\section*{LDA+U in the LAPW basis: occupation matrix, potential and inference of $U-J$}

\subsection*{Conventions}

Each cell holds one correlated atom, whose $l=2$ shell is projected inside a muffin-tin sphere of radius $R$. Spins are collinear, spin--orbit coupling is omitted, and the spin index $\sigma$ is suppressed in equations for a single spin. The $Y_m$ are five orthonormal real harmonics. A state $\psi_i$ has the weight $f_i$, its occupation times its Brillouin-zone weight, and sums over $i$ cover the full zone.

The linearised augmented-plane-wave (LAPW) basis uses three real radial functions. The function $\phi_1=u$ is the regular radial solution at the linearisation energy, $\phi_2=\dot u$ is its energy derivative, and $\phi_3$ is the normalised solution at a second energy, used in the local orbitals. Since $u$ is normalised in the sphere at every energy, differentiation of its norm shows that $\dot u$ is orthogonal to it. The radial overlaps are therefore
\begin{equation}
S_{ab}=\int_0^R\phi_a\phi_b\,r^2dr,\qquad
S=\begin{pmatrix}1&0&s\\0&N&t\\s&t&1\end{pmatrix}.
\end{equation}
Inside the sphere, the $l=2$ part of a basis function $\chi_G$ (augmented plane wave or local orbital) is $\sum_{ma}c^G_{ma}\phi_aY_m$, with $c^G_{m3}=0$ for the plane waves. The state $\psi_i=\sum_Gz_{Gi}\chi_G$ then has the $Y_m$ component
\begin{equation}\label{eq:psi}
\psi_{im}(r)=A_{im}u+B_{im}\dot u+C_{im}\phi_3,
\end{equation}
where $A_{im}$, $B_{im}$, $C_{im}$ equal $\sum_Gz_{Gi}c^G_{ma}$ for $a=1,2,3$. With $\bar U=U-J$, the occupation matrix and the Dudarev energy are defined by
\begin{equation}\label{eq:def}
n_{mm'}=\sum_if_i\int_0^R\psi_{im}\psi^*_{im'}\,r^2dr,\qquad
E_U=\frac{\bar U}{2}\sum_\sigma\mathrm{tr}\,(n^\sigma-n^\sigma n^\sigma).
\end{equation}

\subsection*{Statement}

The occupation matrix is
\begin{equation}\label{eq:n}
\begin{split}
n_{mm'}=\sum_if_i\big[&A_{im}A^*_{im'}+NB_{im}B^*_{im'}+C_{im}C^*_{im'}\\
&+s\,(A_{im}C^*_{im'}+C_{im}A^*_{im'})\\
&+t\,(B_{im}C^*_{im'}+C_{im}B^*_{im'})\big].
\end{split}
\end{equation}
At fixed radial functions, the potential and its contribution to the Hamiltonian are
\begin{equation}\label{eq:v}
v_{mm'}=\frac{\partial E_U}{\partial n_{m'm}}=\bar U\left(\tfrac12\delta_{mm'}-n_{mm'}\right),
\end{equation}
\begin{equation}\label{eq:H}
H^U_{GG'}=\sum_{mm'}\sum_{ab}c^{G*}_{ma}\,v_{mm'}\,S_{ab}\,c^{G'}_{m'b}.
\end{equation}
The self-consistent total energy is
\begin{equation}\label{eq:E}
E=E_0+E_U-\sum_\sigma\mathrm{tr}\,(v^\sigma n^\sigma)=E_0+\frac{\bar U}{2}\sum_\sigma\mathrm{tr}\,(n^\sigma n^\sigma).
\end{equation}
Here $E_0$ is the band energy $\sum_{i\sigma}f_i\varepsilon_i$, minus $\sum_\sigma\int V^\sigma\rho^\sigma d^3r$, plus the electrostatic and exchange--correlation energies. It is evaluated with the LDA+U eigenvalues $\varepsilon_i$, the spin densities $\rho^\sigma$ and the local Kohn--Sham potentials $V^\sigma$. For fixed states the trace depends on the sphere radius through
\begin{equation}\label{eq:R}
\frac{d\,\mathrm{tr}\,n}{dR}=R^2\sum_{im}f_i\,|\psi_{im}(R)|^2\ge0 .
\end{equation}

\subsection*{Proof}

Inserting \eqref{eq:psi} into \eqref{eq:def} turns each radial integral into an element of $S$, which gives \eqref{eq:n}. In terms of the eigenvectors the same result reads
\begin{equation}\label{eq:nz}
n_{m'm}=\sum_if_i\sum_{GG'}z^*_{Gi}z_{G'i}\sum_{ab}c^{G*}_{ma}S_{ab}c^{G'}_{m'b}.
\end{equation}
The cyclic property of the trace gives $\delta E_U=\bar U\,\mathrm{tr}[(\tfrac12-n)\,\delta n]$ for each spin, which is \eqref{eq:v}. The chain rule with \eqref{eq:nz} yields
\begin{equation}
\frac{\partial E_U}{\partial z^*_{Gi}}=f_i\sum_{G'}H^U_{GG'}z_{G'i},
\end{equation}
so that making the energy stationary at fixed normalisation adds \eqref{eq:H} to the LDA Hamiltonian. Contracting \eqref{eq:nz} with $v_{mm'}$ shows that $\sum_if_i\langle\psi_i|H^U|\psi_i\rangle=\mathrm{tr}(vn)$. The band energy contains this term, and it must be subtracted, together with the local potential energy, to leave the kinetic energy. Adding $E_U$ cancels the terms linear in $n$ and gives \eqref{eq:E}. Differentiating the upper limit in \eqref{eq:def} gives \eqref{eq:R}.

\subsection*{Inverse problem}

The following data are made for the exercise. They stand for the output of a calculation on a Cu 3d site in a copper-oxide memory layer, with sphere radius $R_1=1.05$~\AA. The errors are independent standard deviations.

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Error\\
\hline
Sphere occupation $Q=\mathrm{tr}\,n^\uparrow+\mathrm{tr}\,n^\downarrow$ & 8.90 & 0.02\\
Sphere spin polarisation $M=\mathrm{tr}\,n^\uparrow-\mathrm{tr}\,n^\downarrow$ & 0.62 & 0.01\\
Splitting $\Delta$ due to $H^U$ (eV) & 2.70 & 0.05
\end{tabular}
\end{center}

The assumed model is a single site with five orbitals $F(r)Y_m$, where
\begin{equation}
F(r)=\left[\frac{(2\zeta)^7}{6!}\right]^{1/2}r^2e^{-\zeta r}
\end{equation}
is normalised over all space and lies, within the sphere, in the span of the $\phi_a$. Four of these orbitals are filled for both spins. The fifth, $d$, of $x^2-y^2$ symmetry, mixes with a normalised ligand orbital $L$ that is orthogonal to all five and has no $l=2$ component in the sphere:
\begin{equation}
|a\rangle=\sqrt p\,|d\rangle-\sqrt{1-p}\,|L\rangle,\qquad
|b\rangle=\sqrt{1-p}\,|d\rangle+\sqrt p\,|L\rangle .
\end{equation}
The bonding state $b$ is filled for both spins; the antibonding state $a$ is filled for spin up and empty for spin down. The orbitals are held fixed and are the same for both spins. The splitting is defined as
\begin{equation}
\Delta=\langle a{\downarrow}|H^U|a{\downarrow}\rangle-\langle a{\uparrow}|H^U|a{\uparrow}\rangle .
\end{equation}

The unknowns are $p$, $\zeta$ and the interaction $\bar U_1$ at radius $R_1$. Also sought is the value $\bar U_2$ that gives the same $\Delta$ with the same orbitals in a sphere of radius $R_2=0.90$~\AA.

\subsection*{Solution}

The fraction of the norm of $F$ inside a sphere is
\begin{equation}\label{eq:w}
w(x)=\int_0^RF^2r^2dr=1-e^{-x}\sum_{k=0}^{6}\frac{x^k}{k!},\qquad x=2\zeta R .
\end{equation}
Write $x_j=2\zeta R_j$ and $w_j=w(x_j)$. For $M>0$, $9M\le Q$ and $Q+M<10$ the data have the unique solution
\begin{equation}\label{eq:sol}
w_1=\frac{Q+M}{10},\qquad p=\frac{M}{w_1},\qquad
\bar U_1=\frac{\Delta}{M^2},\qquad
\bar U_2=\bar U_1\left(\frac{w_1}{w_2}\right)^2,
\end{equation}
with $\zeta=x_1/(2R_1)$ and $x_1$ the root of $w(x)=w_1$. Here $x_1=11.92$ and $w_2=0.883$. The parameters of the model, with the errors derived below, are as follows.

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Error\\
\hline
$w_1$ & 0.9520 & 0.0022\\
$p$ & 0.651 & 0.010\\
$\zeta$ (\AA$^{-1}$) & 5.67 & 0.04\\
$\bar U_1$ (eV) & 7.02 & 0.26\\
$\bar U_2$ (eV) & 8.17 & 0.32\\
$\bar U_2/\bar U_1$ & 1.163 & 0.006
\end{tabular}
\end{center}

To prove \eqref{eq:sol}, note that a filled state with amplitude $\gamma$ on $F(r)Y_m$ adds $|\gamma|^2w$ to $n_{mm}$; this is the value of the bracket in \eqref{eq:n}. Both occupation matrices are diagonal. Nine of their ten diagonal elements equal $w$, and the spin-down $x^2-y^2$ element equals $(1-p)w$. Hence
\begin{equation}\label{eq:fwd}
Q=(10-p)\,w,\qquad M=p\,w .
\end{equation}
Because \eqref{eq:H} carries the same radial weights as \eqref{eq:n}, the expectation value of $H^U$ in the state $a$ is $pw\,v^\sigma_{dd}$. With \eqref{eq:v},
\begin{equation}\label{eq:Delta}
\Delta=pw\,\bar U\,(n^\uparrow_{dd}-n^\downarrow_{dd})=\bar U\,(pw)^2=\bar UM^2 .
\end{equation}
Adding the two relations \eqref{eq:fwd} gives $w_1$, and $p$ and $\bar U_1$ follow. The condition $9M\le Q$ is $p\le1$. The derivative $dw/dx=x^6e^{-x}/6!$ is positive, so $w$ rises from 0 to 1 and the root $x_1$ is unique. Holding $\Delta$ and $p$ fixed in \eqref{eq:Delta} keeps $\bar Uw^2$ constant, which gives $\bar U_2$.

In the smaller sphere the same orbitals give $Q=8.25$. The Dudarev energy of the model,
\begin{equation}
E_U=\frac{\bar U w}{2}\Big\{10-p-w\big[9+(1-p)^2\big]\Big\},
\end{equation}
is 2.22 eV for $(R_1,\bar U_1)$ and 4.67 eV for $(R_2,\bar U_2)$. The rescaling that preserves $\Delta$ therefore does not preserve $E_U$.

The sphere radius $R_2$ is varied in the figure, which shows $\bar U_2$ and the corresponding $E_U$ at fixed $\Delta=2.70$ eV, $p=0.651$ and $\zeta=5.67$ Å$^{-1}$. Both rise steeply as a shrinking sphere cuts off more of the orbital. In a large sphere $w_2\to1$, so $\bar U_2$ levels off at $\Delta/p^2=6.37$ eV, while $E_U$ falls towards $\Delta(1-p)/(2p)=0.72$ eV, the contribution of the partly filled spin-down $x^2-y^2$ orbital alone.

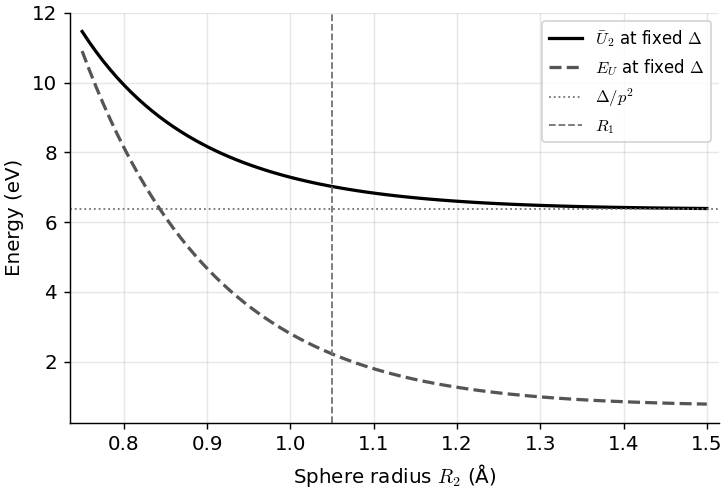

\subsection*{Propagation of errors}

The errors are carried to first order, with the radii fixed. Define $D=Q+M$ and
\begin{equation}
g_j=\left.\frac{d\ln w}{d\ln x}\right|_{x_j}=\frac{x_j^7e^{-x_j}}{6!\,w_j},\qquad
\kappa=2\left(1-\frac{g_2}{g_1}\right).
\end{equation}
Since $\delta\ln w_j=g_j\,\delta\ln\zeta$, logarithmic differentiation of \eqref{eq:sol} gives
\begin{equation}
\begin{aligned}
\delta\ln w_1&=\frac{\delta Q+\delta M}{D}, &
\delta\ln p&=\frac{\delta M}{M}-\delta\ln w_1,\\
\delta\ln\zeta&=\frac{\delta\ln w_1}{g_1}, &
\delta\ln\bar U_1&=\frac{\delta\Delta}{\Delta}-\frac{2\,\delta M}{M},\\
\delta\ln\frac{\bar U_2}{\bar U_1}&=\kappa\,\delta\ln w_1 .
\end{aligned}
\end{equation}
Let $e_X$ denote the standard deviation of $X$. Collecting the coefficient of each independent datum before squaring gives
\begin{equation}
\begin{aligned}
\left(\frac{e_{w_1}}{w_1}\right)^2&=\frac{e_Q^2+e_M^2}{D^2},\\
\left(\frac{e_p}{p}\right)^2&=\frac{e_Q^2}{D^2}+\left(\frac1M-\frac1D\right)^2e_M^2,\\
\left(\frac{e_{\bar U_1}}{\bar U_1}\right)^2&=\frac{e_\Delta^2}{\Delta^2}+\frac{4e_M^2}{M^2},\\
\left(\frac{e_{\bar U_2}}{\bar U_2}\right)^2&=\frac{e_\Delta^2}{\Delta^2}+\frac{\kappa^2e_Q^2}{D^2}+\left(\frac{\kappa}{D}-\frac2M\right)^2e_M^2 .
\end{aligned}
\end{equation}
The relative errors of $\zeta$ and of $\bar U_2/\bar U_1$ are those of $w_1$ multiplied by $1/g_1$ and $|\kappa|$, respectively.

The data give $g_1=0.333$, $g_2=0.669$ and $\kappa=-2.02$. The relative error of $w_1$ is thus amplified by a factor of 3.0 in $\zeta$, and this factor grows without bound as $w_1\to1$, because $g_1\to0$ for $x_1\to\infty$. The error of $M$ supplies 75\% of the variance of $\bar U_1$. The factor $\Delta/M^2$ cancels in $\bar U_2/\bar U_1$, whose relative error of 0.48\% is smaller than the 3.7\% of $\bar U_1$ itself.